# SU(d) symmetry of the isotropic oscillator and the reduction of overtone levels

## Conventions and claims

A particle of mass $M$ oscillates with frequency $\omega$ in $d\ge2$ dimensions. Lengths are in units of $\sqrt{\hbar/M\omega}$, energies in $\hbar\omega$, angular momenta in $\hbar$:

$$H=\tfrac12(-\nabla^2+r^2),\qquad a_i=\frac{x_i+\partial_i}{\sqrt2},\qquad a_i^\dagger=\frac{x_i-\partial_i}{\sqrt2},\qquad Q_{ij}=a_i^\dagger a_j .$$

For a $d$-fold degenerate vibration the $x_i$ are normal coordinates, and the levels $N\ge2$ are its overtones. A finite point group $G$ acts through real orthogonal matrices $D(g)$ as $\psi(x)\to\psi(D(g)^{-1}x)$. For $n=(n_1,\dots,n_d)$ write $|n|=\sum n_i$, $n!=\prod n_i!$ and $z^n=\prod z_i^{n_i}$.

**Claim 1.** The $Q_{ij}$ commute with $H$ and generate a unitary representation $R(u)$ of U($d$).

**Claim 2.** Level $N$, of energy $N+d/2$, carries the symmetric tensors of rank $N$. It is irreducible under SU($d$) and has dimension

$$\nu_N=\frac{(N+d-1)!}{N!\,(d-1)!}.\tag{1}$$

**Claim 3.** It contains $l=N,N-2,\dots,1$ or $0$ for $d=3$, and $m=N,N-2,\dots,-N$ for $d=2$, each once.

**Claim 4.** Under $G$ it carries the symmetric power $\mathrm{Sym}^N D$. Its character $\chi_N$ follows by setting $u=D(g)$ in

$$\sum_{N\ge0}\chi_N(u)\,t^N=\frac1{\det(1-tu)},\qquad |t|<1.\tag{2}$$

Claim 4 governs the anharmonic splitting. By character orthogonality, the irreducible representation $\Gamma$ of $G$ occurs with multiplicity

$$\mu_\Gamma=\frac1{|G|}\sum_g\chi_\Gamma(g)^*\,\chi_N(D(g)).\tag{3}$$

Let the anharmonic term $V$ be invariant under $G$. By Schur's lemma its matrix within the level reduces to one $\mu_\Gamma\times\mu_\Gamma$ block for each $\Gamma$, repeated $\dim\Gamma$ times. In first order the level therefore splits into at most $\sum_\Gamma\mu_\Gamma$ sublevels, labelled by the $\Gamma$ in $\mathrm{Sym}^N D$.

## Route A: commutators and counting

**A1. The algebra.** From $[a_i,a_j^\dagger]=\delta_{ij}$ and $[a_i,a_j]=0$,

$$H=\sum_kQ_{kk}+\frac d2,\qquad [Q_{ij},a_k^\dagger]=\delta_{jk}a_i^\dagger,\qquad [Q_{ij},Q_{kp}]=\delta_{jk}Q_{ip}-\delta_{ip}Q_{kj}.$$

The last relation is that of the $d\times d$ matrix units, so the Hermitian combinations of the $Q_{ij}$ generate U($d$). Setting $p=k$ and summing gives $[Q_{ij},H]=Q_{ij}-Q_{ij}=0$.

Write $u=e^{ih}$ with $h$ Hermitian, and put $R(u)=\exp(i\sum h_{ij}Q_{ij})$. The middle relation exponentiates to

$$R(u)\,a_k^\dagger\,R(u)^\dagger=\sum_i a_i^\dagger u_{ik}.\tag{4}$$

$R(u)$ fixes the vacuum $|0\rangle$, defined by $a_i|0\rangle=0$. Equation (4) then determines it on every state built from the vacuum and gives $R(u)R(u')=R(uu')$. This is Claim 1.

**A2. The level.** The states

$$|n\rangle=\frac{(a_1^\dagger)^{n_1}\cdots(a_d^\dagger)^{n_d}}{\sqrt{n!}}\,|0\rangle,\qquad |n|=N,$$

are orthonormal and have energy $N+d/2$. Each corresponds to one arrangement of $N$ quanta and $d-1$ dividers in a row, which gives (1). The $a_i^\dagger$ commute, so by (4) their $N$-fold products transform as a symmetric tensor.

**A3. Irreducibility.** A nonzero SU($d$)-invariant subspace of the level is invariant under the traceless generators, $Q_{ii}-N/d$ and $Q_{ij}$ with $i\ne j$. The joint eigenvalues of the diagonal ones distinguish all $|n\rangle$, so the subspace contains some $|n\rangle$. For $i\ne j$,

$$Q_{ij}|\dots n_i\dots n_j\dots\rangle=\sqrt{(n_i+1)\,n_j}\;|\dots n_i+1\dots n_j-1\dots\rangle .$$

Moving one quantum at a time reaches every basis state. The subspace is the whole level, which completes Claim 2.

**A4. Angular momentum.** Define circular quanta by $a_\pm^\dagger=(a_1^\dagger\pm ia_2^\dagger)/\sqrt2$, with occupation numbers $n_\pm$. Then

$$L_z=-i(Q_{12}-Q_{21})=n_+-n_- .$$

For $d=2$, $n_++n_-=N$, so $m=N-2n_-$ with $n_-=0,\dots,N$.

For $d=3$, $N-|m|=2\min(n_+,n_-)+n_3$. The number of states with given $m$ is therefore

$$c(m)=\left\lfloor\frac{N-|m|}2\right\rfloor+1\quad\text{for }|m|\le N,$$

and zero beyond. A multiplet $l$ supplies one state to each $|m|\le l$, so it occurs $c(l)-c(l+1)$ times. For $l\le N$ this is 1 if $N-l$ is even and 0 if it is odd. This is Claim 3.

**A5. Characters.** A point operation fixes the vacuum and transforms $x_k$ and $\partial_k$, hence $a_k^\dagger$, as in (4) with $u=D(g)$. It thus equals $R(D(g))$ and acts on the level as $\mathrm{Sym}^N D$.

Choose modes that diagonalise $u$, with eigenvalues $\lambda_i$. Each $|n\rangle$ is then multiplied by $\lambda^n$, and $\chi_N=\sum_{|n|=N}\lambda^n$. Multiplying by $t^N$ and summing gives $d$ geometric series, with product $\prod_i(1-t\lambda_i)^{-1}$. This is (2), and Claim 4 follows.

## Route B: wave functions and Gaussian integrals

**B1. A generating solution.** For $z\in\mathbb C^d$, with dot products taken without conjugation, let

$$\Phi_z(x)=\pi^{-d/4}\exp\!\left(-\tfrac12r^2+\sqrt2\,z\cdot x-\tfrac12z\cdot z\right).$$

Differentiation gives

$$H\Phi_z=\left(\sqrt2\,z\cdot x-z\cdot z+\tfrac d2\right)\Phi_z=\left(z\cdot\nabla_z+\tfrac d2\right)\Phi_z .$$

Expand $\Phi_z=\sum_n z^n\psi_n/\sqrt{n!}$. Comparing powers of $z$ shows that $\psi_n$ has energy $|n|+d/2$. Each $\psi_n$ is $e^{-r^2/2}$ times a polynomial with leading term proportional to $x^n$. Polynomials times this Gaussian are dense in $L^2$, so the $\psi_n$ are complete. Level $N$ is spanned by the parts $\Phi_z^{(N)}$ of degree $N$ in $z$.

**B2. The symmetry.** Completing the square gives

$$\langle\Phi_w|\Phi_z\rangle=e^{\bar w\cdot z},\qquad \langle\Phi_w^{(N)}|\Phi_z^{(N)}\rangle=\frac{(\bar w\cdot z)^N}{N!}.\tag{5}$$

Hence the $\psi_n$ are orthonormal. The overlaps are unchanged under $z\to uz$, $w\to uw$ for unitary $u$. So $R(u)\Phi_z=\Phi_{uz}$ defines a unitary representation. It preserves the degree in $z$ and therefore commutes with $H$.

Differentiation also gives $a_j\Phi_z=z_j\Phi_z$ and $a_i^\dagger\Phi_z=\partial\Phi_z/\partial z_i$. For Hermitian $h$,

$$\frac{d}{d\tau}\Phi_{e^{i\tau h}z}\Big|_{\tau=0}=i\sum_{ij}h_{ij}z_j\frac{\partial\Phi_z}{\partial z_i}=i\sum_{ij}h_{ij}Q_{ij}\Phi_z .$$

The generators are the $Q_{ij}$, which proves Claim 1.

**B3. Irreducibility.** By (5), the map $\Phi_z^{(N)}\mapsto z^{\otimes N}/\sqrt{N!}$ preserves inner products. It identifies the level with the symmetric tensors and $R(u)$ with $u^{\otimes N}$.

Let $P$ project onto an SU($d$)-invariant subspace of the level, and put $F(\bar w,z)=\langle\Phi_w^{(N)}|P|\Phi_z^{(N)}\rangle$. For $d\ge2$, SU($d$) carries any unit vector into any other. Thus $F(\bar z,z)$ is constant on the unit sphere, and by homogeneity $F(\bar z,z)=C(\bar z\cdot z)^N$.

The values of a polynomial in $\bar z$ and $z$ fix its coefficients, so $F(\bar w,z)=C(\bar w\cdot z)^N$. By (5), $P$ is a multiple of the identity, hence 0 or 1. The level is irreducible.

**B4. The trace.** Take the measure $d\sigma=\pi^{-d}e^{-\bar z\cdot z}\prod_i d\,\mathrm{Re}\,z_i\;d\,\mathrm{Im}\,z_i$. In polar coordinates $\int\bar z^{\,n}z^{n'}d\sigma=n!\,\delta_{nn'}$, so $\int|\Phi_z\rangle\langle\Phi_z|\,d\sigma=1$. The operator equal to $t^NR(u)$ on each level sends $\Phi_z$ to $\Phi_{tuz}$. Its trace is

$$\sum_N t^N\chi_N(u)=\int\langle\Phi_z|\Phi_{tuz}\rangle\,d\sigma=\int e^{t\,\bar z\cdot uz}\,d\sigma .$$

A unitary change of variables diagonalises $u$. Each eigenvalue $\lambda$ contributes a factor

$$\int_0^\infty e^{-(1-t\lambda)\rho^2}\,2\rho\,d\rho=\frac1{1-t\lambda},$$

and their product is (2). At $u=1$, the binomial series of $(1-t)^{-d}$ gives (1), completing Claim 2. For real orthogonal $D$, the definition of $\Phi_z$ gives $\Phi_{Dz}(x)=\Phi_z(D^{-1}x)$. So $R(D(g))$ is the point operation, and Claim 4 follows.

**B5. The radial equation.** Put $\psi=r^lY e^{-r^2/2}f(s)$ with $s=r^2$. Here $Y=Y_{lm}$ for $d=3$, and $Y=e^{im\varphi}$ with $l=|m|$ for $d=2$. Then $H\psi=\varepsilon\psi$ becomes

$$sf''+(\alpha+1-s)f'+n_rf=0,\qquad \alpha=l+\tfrac d2-1,\qquad \varepsilon=2n_r+l+\tfrac d2 .$$

The solution regular at the origin is Kummer's function ${}_1F_1(-n_r;\alpha+1;s)$. It grows as $e^s$ times a power, making $\psi$ non-normalisable, unless $n_r=0,1,2,\dots$ In those cases it is proportional to the Laguerre polynomial $L_{n_r}^{(\alpha)}(s)$. Hence $N=2n_r+l$, with one radial function for each allowed $l$. This is Claim 3.

## What each route assumes

**Both** take a quadratic, spin-independent $H$ with equal frequencies. The splitting rule adds a linear orthogonal action of $G$, a $G$-invariant $V$ and first-order degenerate perturbation theory.

**Route A** assumes:

- the canonical commutators;
- a unique vacuum, from which the $a_i^\dagger$ generate the whole state space;
- for $d=3$, the multiplet structure $m=-l,\dots,l$ of angular momentum.

It uses no explicit wave function, so A1–A3 hold for any $d$ boson modes of equal frequency.

**Route B** assumes:

- the coordinate representation on $L^2(\mathbb R^d)$;
- completeness of polynomials times a Gaussian, and of the angular harmonics;
- transitivity of SU($d$) on the complex unit sphere;
- regularity at the origin, normalisability and the asymptotic form of Kummer's function.

It uses no commutation relation of the $a_i$ or $Q_{ij}$.

## Two model applications

**Shell closings.** Model a semiconductor quantum dot by independent spin-½ electrons of one isotropic effective mass in an isotropic parabolic well. By the Pauli principle, the levels up to $N=K$ hold

$$Z_K=2\sum_{N=0}^K\nu_N=2\binom{K+d}{d}$$

electrons, with a gap $\hbar\omega$ to the next level.

| $K$ | 0 | 1 | 2 | 3 |
|---|---|---|---|---|
| $l$ in the top level, $d=3$ | 0 | 1 | 2, 0 | 3, 1 |
| $Z_K$, $d=3$ | 2 | 8 | 20 | 40 |
| $Z_K$, $d=2$ | 2 | 6 | 12 | 20 |

These magic numbers contain neither $M$ nor $\omega$. A model sodium cluster, with one independent electron per atom in such a well, therefore closes its shells at the atom counts of the $d=3$ row.

**Overtones of an impurity.** Let an impurity vibrate in a rigid tetrahedral cage of a model semiconductor, so that $G=T_d$ and $D=T_2$. The table lists the irreducible characters of $T_d$, followed by the results of (2).

| | identity | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |
| $\det(1-tD)$ | $(1-t)^3$ | $1-t^3$ | $(1-t)(1+t)^2$ | $(1+t)(1+t^2)$ | $(1-t)^2(1+t)$ |
| $\chi_2$ | 6 | 0 | 2 | 0 | 2 |
| $\chi_3$ | 10 | 1 | −2 | 0 | 2 |

Equation (3) gives

$$\mathrm{Sym}^2T_2=A_1\oplus E\oplus T_2,\qquad \mathrm{Sym}^3T_2=A_1\oplus T_1\oplus2T_2 .$$

For $N=2$, $A_1$ is the $l=0$ sum of the three states of type $|2,0,0\rangle$, and $E$ consists of the two combinations orthogonal to it. The three states of type $|1,1,0\rangle$ form $T_2$. Together $E$ and $T_2$ make up $l=2$.

Assume $V=\kappa r^4+\eta\sum_ix_i^4$. By the Laguerre recurrence, $s$ has the diagonal element $N+\frac32$ and two off-diagonal elements, with squares $n_r(n_r+\alpha)$ and $(n_r+1)(n_r+\alpha+1)$. Adding the three squares gives

$$\langle r^4\rangle=\tfrac12\left[3\left(N+\tfrac32\right)^2-l(l+1)+\tfrac34\right].$$

Within a level, $\sum_ix_i^4$ is diagonal in the $|n\rangle$, with $\langle x_i^4\rangle=\frac34(2n_i^2+2n_i+1)$. Subtracting the ground-state shift $(15\kappa+9\eta)/4$ gives the first-order excitation energies below. The last column is for the assumed model values $\hbar\omega$ = 70 meV, $\kappa$ = 0.002 and $\eta$ = 0.001.

| Sublevel | Excitation energy in units of $\hbar\omega$ | Model value (meV) |
|---|---|---|
| $A_1$ | $2+15\kappa+9\eta$ | 142.7 |
| $E$ | $2+12\kappa+9\eta$ | 142.3 |
| $T_2$ | $2+12\kappa+6\eta$ | 142.1 |

The spherical term separates $l=0$ from $l=2$ by $3\kappa$, and the nonspherical term splits $l=2$ into $E$ and $T_2$ by $3\eta$. The first overtone thus has the three sublevels that (3) allows.

The nonspherical coefficient $\eta$ is varied in the plot of their first-order excitation energies, with $\hbar\omega$ = 70 meV and $\kappa$ = 0.002 held fixed and the model value $\eta$ = 0.001 marked. At $\eta=0$ spherical symmetry is restored, and $E$ and $T_2$ meet in the $l=2$ level. The $A_1$ line runs parallel to $E$, higher by $3\kappa\,\hbar\omega$, while $T_2$ has a smaller slope and crosses $A_1$ at $\eta=-\kappa$.

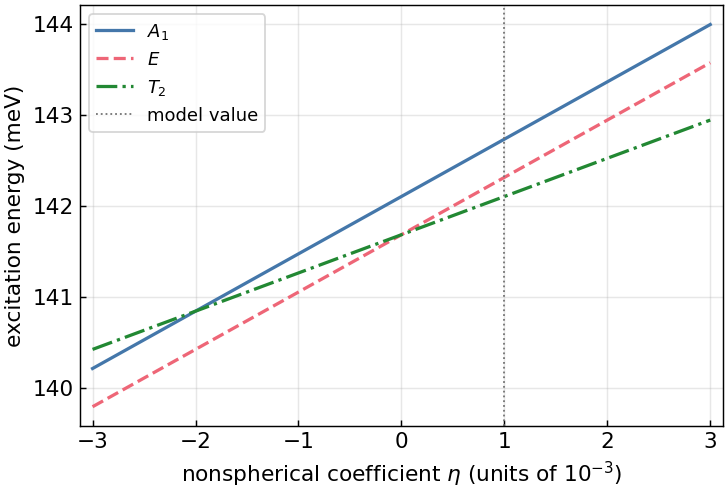

